Where do the three-point error estimate and the cube-root step rule of TR-BDF2 come from?

Question

I am setting up a mixed-mode transient simulation of a SiC Schottky diode commutated at 1 kV per 10 ns. The integrator for du/dt = f is TR-BDF2: a trapezoidal stage over a fraction γ of the step h, then a second-order backward-difference stage to the end of the step. I want to take the magnitude of the local error as

error = 2 C h |f₀/γ − f_γ/(γ(1−γ)) + f₁/(1−γ)|,

with f evaluated at the start, the intermediate point and the end, and to choose the next step as

h_new = h (tol/error)^(1/3).

What is C? Why does this combination measure the error, when two of the three values of f come from the approximate solution itself? And why a cube root? I would like to see the formulas checked on a diode.

Answer

The error of one step is C h³ times the third time derivative of the solution, up to terms of order h⁴. Your three-point combination is h²/2 times the same derivative, up to terms of order h³. The first fact gives the cube root, and the two together give the estimate. Both follow from Taylor's theorem and a bound on how much f changes when its argument is slightly wrong.

1. Premises and conventions

(a) The unknown u is a number or a vector and obeys du/dt = f(t, u). Within the step, f has continuous derivatives up to third order, so the solution has four continuous derivatives. A corner in a driving voltage is therefore placed at the end of a step.

(b) In a neighbourhood of the solution that contains the computed values, f obeys the Lipschitz condition ‖f(t, u) − f(t, v)‖ ≤ L‖u − v‖. The norm is any fixed norm; for a single unknown it is the absolute value.

(c) The fraction γ is fixed, with 0 < γ < 1, and the step satisfies hL ≤ 1. The symbol O(hⁿ) refers to h → 0 at fixed f and γ.

(d) The implicit equations of both stages are taken as solved, with no iteration or rounding error.

Count time from the start of the step, where the value is u₀. The step produces u_γ at t = γh and u₁ at t = h. Write

f₀ = f(0, u₀), f_γ = f(γh, u_γ), f₁ = f(h, u₁).

Let y(t) be the solution of the differential equation with y(0) = u₀. The local errors are defined as computed value minus solution:

δ_γ = u_γ − y(γh), δ₁ = u₁ − y(h).

Primes on y denote time derivatives, taken at t = 0 when no argument is shown.

2. The two stages

The first stage is the trapezoidal rule over the interval γh:

u_γ = u₀ + (γh/2)(f₀ + f_γ).   (1)

For the second stage, put θ = t/h and pass a parabola through the three values at θ = 0, γ and 1:

p(θ) = u₀(θ−γ)(θ−1)/γ − u_γ θ(θ−1)/(γ(1−γ)) + u₁ θ(θ−γ)/(1−γ).

The backward-difference condition is that the slope of this parabola at the end point equals f₁, that is, dp/dθ = h f₁ at θ = 1:

(1−γ)u₀/γ − u_γ/(γ(1−γ)) + (2−γ)u₁/(1−γ) = h f₁.

Multiplying by (1−γ)/(2−γ) gives

u₁ = a u_γ − b u₀ + c h f₁,   (2)

a = 1/(γ(2−γ)), b = (1−γ)²/(γ(2−γ)), c = (1−γ)/(2−γ).

Both γ/2 and c are less than 1/2. By (b) and (c), two solutions of the same stage equation would differ by at most half of their own difference, so the solution of each stage is unique in the neighbourhood.

3. The local error and the constant C

Insert y into the right side of each stage equation and subtract the value that y takes at the end of that stage. Call the results the defects D_γ and D₁. For the first stage,

D_γ = y(0) + (γh/2)[y′(0) + y′(γh)] − y(γh).

The Taylor expansions are

y(γh) = y(0) + γh y′ + γ²h² y″/2 + γ³h³ y‴/6 + O(h⁴),

y′(γh) = y′ + γh y″ + γ²h² y‴/2 + O(h³).

The terms of order 1, h and h² cancel. The terms of order h³ carry the factor 1/4 − 1/6, so

D_γ = γ³h³ y‴/12 + O(h⁴).   (3)

For the second stage,

D₁ = a y(γh) − b y(0) + c h y′(h) − y(h).

Expanding in the same way gives these coefficients:

of y(0): a − b − 1 = 0,

of h y′: aγ + c − 1 = 0,

of h² y″: aγ²/2 + c − 1/2 = 0,

of h³ y‴: aγ³/6 + c/2 − 1/6 = [γ² + 3(1−γ) − (2−γ)]/(6(2−γ)).

The last numerator is (1−γ)², and therefore

D₁ = (1−γ)² h³ y‴/(6(2−γ)) + O(h⁴).   (4)

To pass from defects to errors, subtract the definition of D_γ from (1):

δ_γ = D_γ + (γh/2)[f_γ − y′(γh)].

Since y′(γh) = f(γh, y(γh)), premise (b) bounds the square bracket by L‖δ_γ‖. With γhL/2 < 1/2 this gives ‖δ_γ‖ ≤ 2‖D_γ‖, so δ_γ is O(h³). The square bracket is then O(h³) too, and it is multiplied by h. Hence

δ_γ = D_γ + O(h⁴).   (5)

Subtracting the definition of D₁ from (2) gives

δ₁ = a δ_γ + D₁ + c h [f₁ − y′(h)].

Here the square bracket is bounded by L‖δ₁‖, and chL < 1/2. The same argument shows that δ₁ is O(h³) and that the last term is O(h⁴). The error of the first stage thus enters the final error with the weight a, and the defect of the second stage is added to it. With (3), (4) and (5),

δ₁ = C h³ y‴ + O(h⁴),   (6)

C = γ²/(12(2−γ)) + (1−γ)²/(6(2−γ)) = (3γ² − 4γ + 2)/(12(2−γ)).   (7)

C is a sum of two positive terms, so no choice of γ in the allowed interval removes the h³ error. If the error is defined the other way round, as solution minus computed value, the constant in (6) becomes −C. The magnitude of the error contains the positive number (7) in either convention.

4. The choice of γ

Differentiating (7) gives

dC/dγ = −(γ² − 4γ + 2)/(4(2−γ)²).

Between 0 and 1 this changes sign once, from negative to positive, at γ = 2 − √2. That value minimises C, and there

C = 1/√2 − 2/3 = 0.04044.

The same quadratic appears in the implicit equations. With J = ∂f/∂u and I the identity, Newton's method uses the matrix I − (γh/2)J for (1) and I − chJ for (2). For a given J they coincide if γ/2 = c, that is, if

γ(2−γ) = 2(1−γ),   (8)

which is again γ² − 4γ + 2 = 0. For γ = 2 − √2 write β = γ/2 = c. Sections 5 and 6 hold for any γ allowed by (c); sections 7 and 8 use this particular value.

5. The three-point estimate

Equation (6) contains y‴, which is the second time derivative of f along the solution. Three values of f determine a second derivative. Define

B = f₀/γ − f_γ/(γ(1−γ)) + f₁/(1−γ).   (9)

Its three weights belong to the points θ = 0, γ and 1. Applied to the functions 1, θ and θ² they give

for 1: 1/γ − 1/(γ(1−γ)) + 1/(1−γ) = 0,

for θ: −1/(1−γ) + 1/(1−γ) = 0,

for θ²: −γ/(1−γ) + 1/(1−γ) = 1.

So the combination discards the constant and linear parts of a function of θ and returns the coefficient of θ². Apply it first to the slope of the solution,

y′(θh) = y′ + θh y″ + θ²h² y‴/2 + O(h³).

The result is

y′(0)/γ − y′(γh)/(γ(1−γ)) + y′(h)/(1−γ) = h² y‴/2 + O(h³).   (10)

Now replace these slopes by the computed ones. At the start nothing changes, because f₀ = y′(0). At the other two points,

‖f_γ − y′(γh)‖ ≤ L‖δ_γ‖, ‖f₁ − y′(h)‖ ≤ L‖δ₁‖.

Section 3 showed that both errors are O(h³). The weights do not depend on h, so the replacement changes (10) by O(h³), one order higher than the term being measured. This answers your second question: both stages are accurate enough that

B = h² y‴/2 + O(h³).

Multiplying by 2Ch and comparing with (6) gives the estimate

E = 2 C h [f₀/γ − f_γ/(γ(1−γ)) + f₁/(1−γ)] = δ₁ + O(h⁴).   (11)

E reproduces the leading local error with its sign, component by component. It uses the three values of f that already occur in (1) and (2). Its magnitude,

r = ‖E‖ = 2 C h ‖B‖,   (12)

is the quantity you call "error". If y‴ ≠ 0, then δ₁ is of order h³ and not smaller, and r/‖δ₁‖ = 1 + O(h).

6. The cube-root rule

Let tol be the allowed error of one step, measured in the same norm as r, and suppose y‴ ≠ 0. With M = C‖y‴‖, equations (6) and (11) say that

r = M h³ [1 + O(h)].

The next attempt, of length h_new, starts either from the same point, if the step is repeated, or from (h, u₁), if it is accepted. Suppose that f has the smoothness stated in (a) on the whole interval covered by the two attempts, so that no corner lies at the end of the accepted step. The derivative y‴ is built from f and its first and second derivatives, so on this interval it is a continuously differentiable function of the starting point. The starting point moves by O(h) at most, and so does M. Therefore

r_new = M h_new³ [1 + O(h + h_new)].

Dividing the two relations eliminates M:

r_new = r (h_new/h)³ [1 + O(h + h_new)].

Setting the leading term equal to tol gives

h_new = h (tol/r)^(1/3).   (13)

The exponent is 1/3 because the controlled quantity is the error of one step, which is proportional to h³.

Rule (13) aims at tol itself, so the correction of order h can put the next estimate on either side of tol. It also has no value when r = 0. To leave a margin and to cover that case, choose a factor σ between 0 and 1, limit the growth of the step to a factor 2, and use

h_new = h · min{2, σ (tol/r)^(1/3)}.   (14)

Accept a step if r ≤ tol, and otherwise repeat it from the same point with h_new. When the limit on growth is inactive, (14) aims at r_new = σ³ tol. A rejection means r > tol and hence h_new < σh. Successive rejections would drive h, and with it r, to zero, so a step is accepted after finitely many attempts.

The error of a whole run follows from the local ones. Each step moves the computed value from one solution curve to a neighbouring one, by δ₁. By Grönwall's inequality, two solutions separate by at most the factor exp(LT) over a time T, so the final error is at most exp(LT) times the sum of the ‖δ₁‖. Suppose that the run contains no corner and that M stays away from zero, and let tol → 0. The steps then have the length σ(tol/M)^(1/3), their number is ∫(M/tol)^(1/3) dt/σ, and each contributes σ³ tol. To leading order the bound is

σ² tol^(2/3) exp(LT) ∫M^(1/3) dt.

Dividing tol by 8 thus doubles the number of steps and divides this bound by 4.

7. A check in closed form, and the role of hL

Take f = λu with real λ, and put z = λh, so that hL = |z|. With γ = 2 − √2, equation (1) gives

u_γ = u₀ (1 + βz)/(1 − βz).

In (2) use a − b = 1 and (a + b)β = 1 − γ. Then u₁ = G(z) u₀ with

G(z) = [1 + (1−γ)z]/(1 − βz)² = 1 + z + z²/2 + (1/6 + C)z³ + O(z⁴).

The local error is δ₁ = [G(z) − exp(z)]u₀ = C z³u₀ + O(z⁴), in agreement with (6).

To find E, put the three terms of hB over the common denominator γ(1−γ)(1 − βz)². Apart from a factor z u₀, the numerator is

(1−γ)(1 − βz)² − (1 − β²z²) + γ[1 + (1−γ)z] = (2−γ)β²z².

By (8), (2−γ)β² = γ(1−γ)/2. Hence

E = C z³ u₀/(1 − βz)².   (15)

For z → 0, the ratio E/δ₁ tends to 1. For z → −∞, both G(z) and exp(z) tend to zero, so δ₁ tends to zero, while E grows like C z u₀/β². A component that decays much faster than the step is therefore assigned far more error than it has. The agreement of E with δ₁ is a result for small hL, as premise (c) states.

The magnitude of the error of one step, in units of |u₀|, is plotted against hL = |z| for λ < 0 and γ = 2 − √2. For small hL, the local error δ₁ and the estimate (15) both follow the line C|z|³, whose slope of 3 on these logarithmic axes is the origin of the cube root. As hL approaches and passes 1 the curves separate: |δ₁| goes through a maximum and falls, while |E| keeps rising, eventually in proportion to |z|.

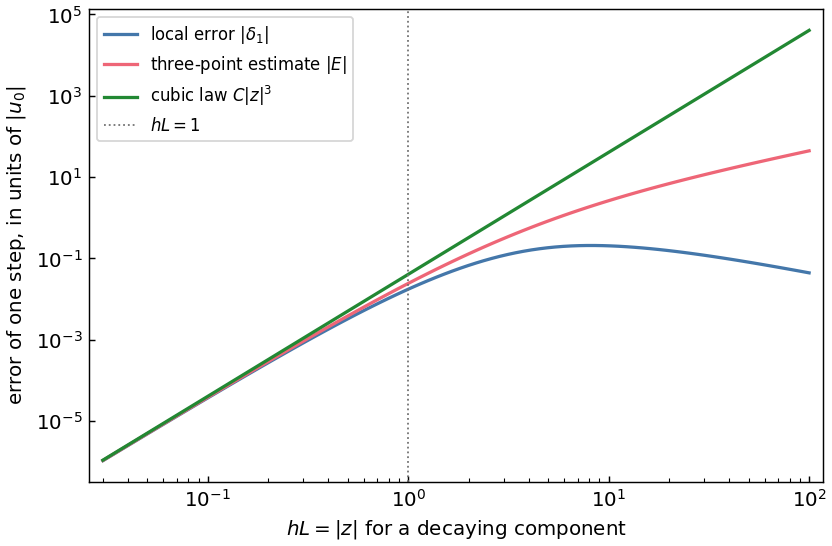

8. The diode

Represent the SiC Schottky diode by a model junction with a uniformly doped drift layer, treated in the depletion approximation. The layer is taken thick enough not to be depleted through, and no conduction current crosses the barrier in reverse bias. The assumed parameters are:

relative permittivity ε/ε₀ = 10,
donor density N = 10¹⁶ cm⁻³,
area A = 1 mm²,
built-in voltage V_bi = 1 V,
series resistance of the circuit R = 10 Ω.

All results below belong to this model. Time t now runs from the start of the ramp, where the diode is at zero bias and carries no current. The source applies the reverse voltage St, with S = 1 kV per 10 ns.

A depletion layer of width W holds the charge Q = qNAW, where q is the elementary charge. Poisson's equation gives V + V_bi = qNW²/(2ε) for the reverse voltage V, which is

V + V_bi = Q²/K, K = 2qεNA².

Kirchhoff's voltage law, R dQ/dt = St − V, then gives the equation to be integrated:

dQ/dt = (St + V_bi − Q²/K)/R, Q(0) = √(K V_bi) = 0.533 nC.   (16)

Introduce the scales

τ = (R²K/S)^(1/3) = 657 ps, Q_s = Sτ²/R = 4.32 nC,

and put x = (t + V_bi/S)/τ and w = Q/Q_s. The three terms R dQ/dt, St + V_bi and Q²/K become Sτ dw/dx, Sτx and Sτw², so

dw/dx = x − w².   (17)

Equations (1), (2) and (11) are linear in u and hf and keep their form under this change of variables. For a step k = h/τ from the point (x₀, w₀), each stage is a quadratic equation w + βk w² = P, with

P = w₀ + βk[(x₀ − w₀²) + x₀ + γk] in the first stage,

P = a w_γ − b w₀ + βk(x₀ + k) in the second.

The root that tends to P as k → 0 is

w = 2P/[1 + √(1 + 4βkP)].

The local error can be found independently of the estimate, because (17) has a solution in closed form. The substitution w = (dψ/dx)/ψ turns it into Airy's equation, d²ψ/dx² = xψ. Take ψ = m Ai + π Bi with a constant m. With the Wronskian Ai Bi′ − Ai′ Bi = 1/π, where primes now denote derivatives with respect to x,

w(x) = Ai′(x)/Ai(x) + 1/{Ai(x)[m Ai(x) + π Bi(x)]}.   (18)

This curve passes through the starting point of the step if

m = {1/[w₀ Ai(x₀) − Ai′(x₀)] − π Bi(x₀)}/Ai(x₀).

The local error δ₁ is Q_s times the difference between the computed end value and (18). Differentiating (17) twice also gives the derivative needed in (6):

w‴ = −2w′² − 2w(1 − 2ww′).

At the start of the ramp w′ = 0, so w‴ = −2w there, and the leading term of (6) is −2C k³ w₀ Q_s.

In all the steps below, Q stays between zero and 2Q(0). On that range L = 4Q(0)/(KR) serves as the Lipschitz constant of (16). The longest step has hL = 0.075, so premise (c) is met.

First take a single step from t = 0 with three different lengths:

h (ps) | leading term of (6) (fC) | estimate E (fC) | local error δ₁ (fC) | E/δ₁
100 | −151.8 | −161.7 | −157.9 | 1.024
50 | −18.98 | −19.19 | −19.02 | 1.009
25 | −2.373 | −2.373 | −2.364 | 1.004

The estimate has the sign of the local error, and their ratio approaches 1 as the step shrinks. The two halvings divide E by 8.42 and by 8.09, approaching the factor 8 of the cubic law.

Now let (14) choose the steps. Set tol = 10 fC and σ = 0.9, so that the rule aims at r = 7.29 fC, and begin with the trial step of 100 ps:

attempt | start (ps) | h (ps) | E (fC) | δ₁ (fC) | decision
1 | 0 | 100 | −162 | −158 | rejected
2 | 0 | 35.6 | −6.87 | −6.83 | accepted
3 | 35.6 | 36.3 | −7.72 | −7.64 | accepted
4 | 71.9 | 35.6 | −8.15 | −8.04 | accepted
5 | 108 | 34.3 | −8.40 | −8.28 | accepted

The first attempt exceeds the tolerance by a factor of 16.2. One application of the cube root brings the estimate within 10 percent of the aim. Attempts 3 to 5 land above the aim because M grows along this part of the solution: |w‴| rises from 0.247 at the start of attempt 2 to 0.312 at the start of attempt 5. The margin left by σ keeps them below tol. In all five attempts E agrees with δ₁ to within 3 percent.

The four accepted steps end at t = 142 ps, where the source has reached 14.2 V, the diode holds a reverse voltage of 0.405 V, and the charging current is 1.38 A. By (17), the difference Δ between two positive solutions w and v obeys dΔ/dx = −(w + v)Δ, so earlier errors shrink as they are carried forward. Accordingly, the computed charge at that time differs from the solution through the initial point by 30.2 fC, less than the sum of the four local error magnitudes, 30.8 fC. The three-point estimates put that sum at 31.1 fC.